# Three fixed charges against a free one

A superlattice modelled on GaN/AlGaN has equal layers of thickness $d$ and polar interface charge $\pm\sigma_0$. Mobile charge $\sigma$ can compensate it. The ideal sheet-charge model, with zero average field, gives the energy of one period for three fixed values of $\sigma$ and for $\sigma$ in equilibrium.

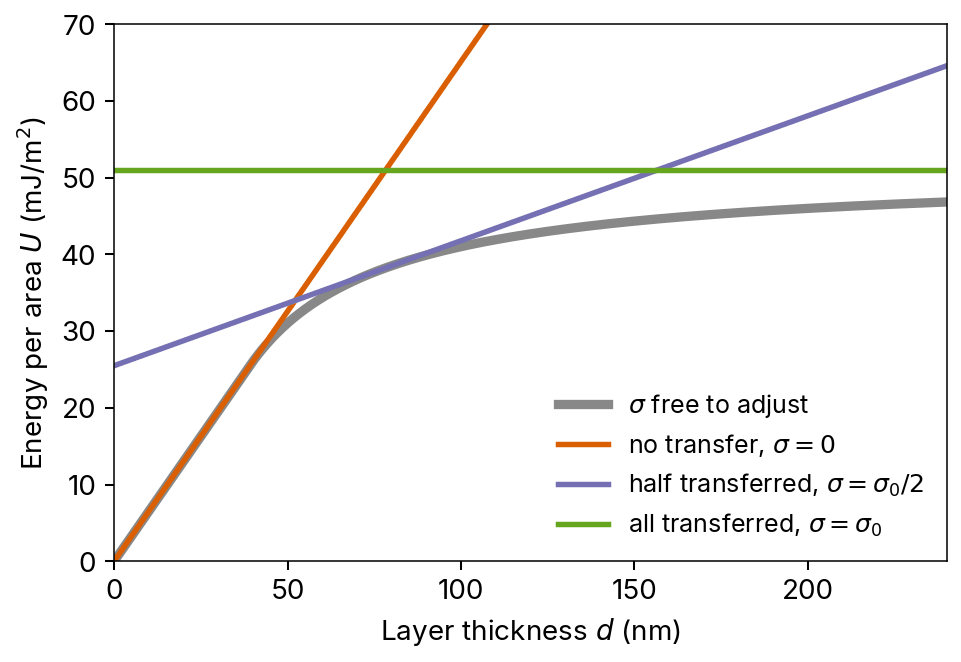

## Readings, to about 1 mJ/m²

| $d$ (nm) | None | Half | All | Free |
|---:|---:|---:|---:|---:|
| 30 | 20 | 30 | 51 | 20 |
| 100 | 65 | 42 | 51 | 41 |
| 200 | off scale | 58 | 51 | 46 |

Each fixed choice wins one row; the orange–purple and purple–green crossings mark the changes of winner.

## What the differences show

From 100 to 200 nm, the gap between "all" and "free" halves, from 10 to 5 mJ/m². Once transfer has begun, equilibrium holds the interface potential difference at $V_p$. Leaving charge $q=\sigma_0-\sigma$ untransferred saves $qV_p$ but stores field energy $qV_p/2$. The net saving is $qV_p/2$, and at fixed voltage $q\propto1/d$. Full transfer is therefore approached only as a limit.

"Half" is exact at one thickness: where purple touches grey, directly below the orange–green crossing. There $q=\sigma_0/2$. Since $q\propto1/d$, halving that thickness gives $q=\sigma_0$, the onset of transfer. Check it where grey leaves orange.